# Radial depletion between stacked wafers fed from the edge

**Problem.** Wafers of radius $a$ stand coaxially in a CF$_4$/O$_2$ barrel reactor, separated by gaps of width $H$. Both faces of each gap are coated with polysilicon. Etchant radicals enter each gap through its open rim. Find the radical density $n(r)$ in a gap, and the ratio of the area-averaged etch rate to the rate at the edge.

## Premises and conventions

1. The state is steady and axisymmetric. The temperature is uniform.
2. Radicals are dilute and move by diffusion alone, with constant coefficient $D$. The mean free path is short compared with $H$.
3. No radicals are created or lost in the gas of the gap.
4. Each face consumes radicals at a flux $k n_s$, where $n_s$ is the density at the face. The surface velocity $k$ is the same everywhere on both faces.
5. Each consumed radical removes the same volume $\omega$ of polysilicon, so the local etch rate is $R=\omega k n_s$.
6. The gap-averaged density at the rim has the fixed value $n_a$.
7. The gap is thin in the sense $kH/(2D)\ll 1$. The density at a face is then set equal to the average across the gap. Step 6 derives the leading correction for a specified rim profile.

The coordinate $r$ runs from the wafer axis, and $z$ runs across the gap from $-H/2$ to $H/2$.

## Step 1: Balance across the gap

With no gas-phase source or sink, the steady diffusion equation is

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2 n}{\partial z^2}=0 .$$

The diffusive flux into each face equals its consumption:

$$-D\left.\frac{\partial n}{\partial z}\right|_{H/2}=k\,n(r,H/2),\qquad
D\left.\frac{\partial n}{\partial z}\right|_{-H/2}=k\,n(r,-H/2).$$

Define the average $\bar n(r)=H^{-1}\int_{-H/2}^{H/2}n\,dz$. Multiplying the diffusion equation by $D$ and integrating over $z$ gives

$$\frac{DH}{r}\frac{d}{dr}\left(r\frac{d\bar n}{dr}\right)
=k\,[\,n(r,H/2)+n(r,-H/2)\,].$$

By premise 7, both densities on the right equal $\bar n$. Writing $n(r)$ for $\bar n(r)$ from here to the end of Step 5,

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)=\frac{2k}{H}\,n .$$

The factor 2 counts the two consuming faces.

## Step 2: Dimensionless equation

Set $\rho=r/a$ and $u(\rho)=n(r)/n_a$. Each radial derivative contributes a factor $1/a$, hence

$$\frac1\rho\frac{d}{d\rho}\left(\rho\frac{du}{d\rho}\right)=\phi^2u,
\qquad \boxed{\phi^2=\frac{2ka^2}{DH}},\qquad u(1)=1 .$$

## Step 3: Density profile

This is the modified Bessel equation of order zero. Its general solution is

$$u=A\,I_0(\phi\rho)+B\,K_0(\phi\rho).$$

As $\rho\to0$, $\rho\,dK_0(\phi\rho)/d\rho\to-1$. A term with $B\ne0$ would therefore carry a finite total flux through a cylinder of vanishing radius. That requires a line source or sink on the axis, which premise 3 excludes, so $B=0$.

The remaining solution follows explicitly from $u=\sum_{m=0}^{\infty}c_m\rho^{2m}$. Equating coefficients of $\rho^{2m-2}$ gives

$$(2m)^2c_m=\phi^2c_{m-1}
\quad\Longrightarrow\quad
c_m=c_0\frac{(\phi/2)^{2m}}{(m!)^2},$$

which is $c_0$ times the series of $I_0(\phi\rho)$. The rim condition $u(1)=1$ fixes $c_0=1/I_0(\phi)$. Therefore

$$\boxed{\frac{n(r)}{n(a)}=\frac{I_0(\phi r/a)}{I_0(\phi)}} .$$

For $\phi>0$, every term beyond $m=0$ increases with $r$. The density is thus lowest at the centre, where $I_0(0)=1$ and

$$\frac{n(0)}{n(a)}=\frac1{I_0(\phi)} .$$

The plot below shows the density profile $n(r)/n(a)$ for $\phi=1$, 2, 4 and 8. At $\phi=1$ the centre still has 0.790 of the rim density, and this fraction falls to 0.088 at $\phi=4$. At $\phi=8$ the radicals are largely confined to a ring near the rim.

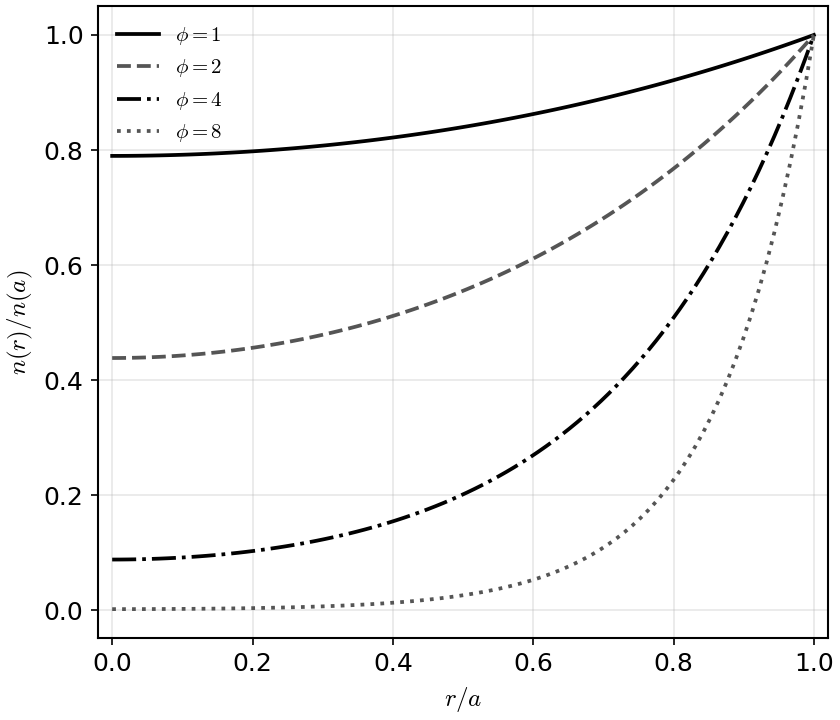

## Step 4: Mean-to-edge rate ratio

Since $R$ is proportional to $n$, the ratio of the area average to the edge value is

$$\eta=\frac{\langle R\rangle}{R(a)}
=\frac1{\pi a^2}\int_0^a\frac{n(r)}{n(a)}\,2\pi r\,dr
=2\int_0^1\rho\,u\,d\rho .$$

The equation of Step 2 gives $\rho u=\phi^{-2}\,d(\rho u')/d\rho$, where the prime denotes $d/d\rho$. The integral reduces to its end values, and the lower one vanishes:

$$\eta=\frac{2}{\phi^2}\left[\rho u'\right]_0^1=\frac{2u'(1)}{\phi^2}.$$

With $I_0'=I_1$, the slope at the rim is $u'(1)=\phi I_1(\phi)/I_0(\phi)$. Hence

$$\boxed{\eta=\frac{2I_1(\phi)}{\phi I_0(\phi)}} .$$

**Check by conservation.** The supply through the rim is $2\pi aHD\,n'(a)$, where here the prime denotes $d/dr$. The consumption on both faces is $2k\,\pi a^2\eta\,n_a$. Equating them gives

$$\eta=\frac{HD}{ka}\frac{n'(a)}{n_a}
=\frac{HD}{ka^2}\frac{\phi I_1(\phi)}{I_0(\phi)}
=\frac{2I_1(\phi)}{\phi I_0(\phi)},$$

because $HD/(ka^2)=2/\phi^2$.

## Step 5: Limits

**Weak depletion, $\phi\ll1$.** The series give $I_0(\phi)=1+\phi^2/4+\dots$ and $2I_1(\phi)/\phi=1+\phi^2/8+\dots$. Thus

$$\frac{n(0)}{n(a)}=1-\frac{\phi^2}{4}+O(\phi^4),\qquad
\eta=1-\frac{\phi^2}{8}+O(\phi^4).$$

To this order, the relative deficit at the centre is $ka^2/(2DH)$, twice the deficit of the mean.

**Strong depletion, $\phi\gg1$.** Both $I_0(\phi)$ and $I_1(\phi)$ have the leading form $e^\phi/\sqrt{2\pi\phi}$, so $\eta\to2/\phi$. The mean consumption flux per face becomes

$$k\eta n_a\to\frac{2k n_a}{\phi}=\frac{n_a\sqrt{2kDH}}{a}.$$

At fixed $n_a$, it grows as $\sqrt{k}$, whereas the edge flux $kn_a$ grows as $k$.

## Step 6: Correction for density variation across the gap

Let $b=kH/(2D)$. The function

$$n(r,z)=C\,I_0(\beta r)\cos(\beta z)$$

satisfies the full diffusion equation: its radial part contributes $+\beta^2n$, and its axial part contributes $-\beta^2n$. Both face conditions reduce to $D\beta\tan(\beta H/2)=k$. With $x=\beta H/2$, this reads

$$x\tan x=b,\qquad 0<x<\frac{\pi}{2}.$$

The average of $\cos(\beta z)$ across the gap is $\sin x/x$. The face-to-average density ratio is therefore

$$\frac{n_s}{\bar n}=\frac{x\cos x}{\sin x}=\frac{x^2}{b}
=1-\frac b3+O(b^2).$$

The last form follows from $x\tan x=x^2+x^4/3+\dots=b$, which inverts to $x^2=b-b^2/3+\dots$. The ratio tends to 1 as $b\to0$, as premise 7 requires.

For a rim density with the profile $\cos(\beta z)$, this solution holds at any $b>0$. Its face-to-average ratio does not depend on $r$, so the formulas of Steps 3 and 4 keep their form with $\phi$ replaced by

$$\beta a=\phi\sqrt{x^2/b}.$$

## Step 7: Numerical illustration

Consider a model stack with $a=$ 50 mm and $H=$ 10 mm. The assumed diffusion coefficient is $D=$ 500 cm$^2$/s, and the assumed surface velocity is $k=$ 80 cm/s. Each face carries 400 nm of polysilicon, and the edge etches at a given rate of 2 nm/s.

The depletion parameter is

$$\phi=\sqrt{\frac{2ka^2}{DH}}=2.83.$$

| Quantity | Value |
|---|---:|
| Centre-to-edge ratio, $1/I_0(\phi)$ | 0.235 |
| Mean-to-edge ratio, $\eta$ | 0.563 |
| Etch rate at the centre | 0.470 nm/s |
| Area-averaged etch rate | 1.13 nm/s |

The thin-gap parameter is $b=$ 0.0800. Step 6 gives a face-to-average density ratio of 0.974. For the rim profile used there, the centre-to-edge ratio becomes 0.242 instead of 0.235.

The etch rate is highest at the edge, so the film clears there first. Until then, both faces remain fully coated and $\phi$ stays constant. The edge clears after 200 s, when the thickness left at the centre is

$$h_0=h\left[1-\frac1{I_0(\phi)}\right]=306\ \text{nm},$$

where $h$ is the initial film thickness. These values belong to the model stack with the assumed $D$ and $k$.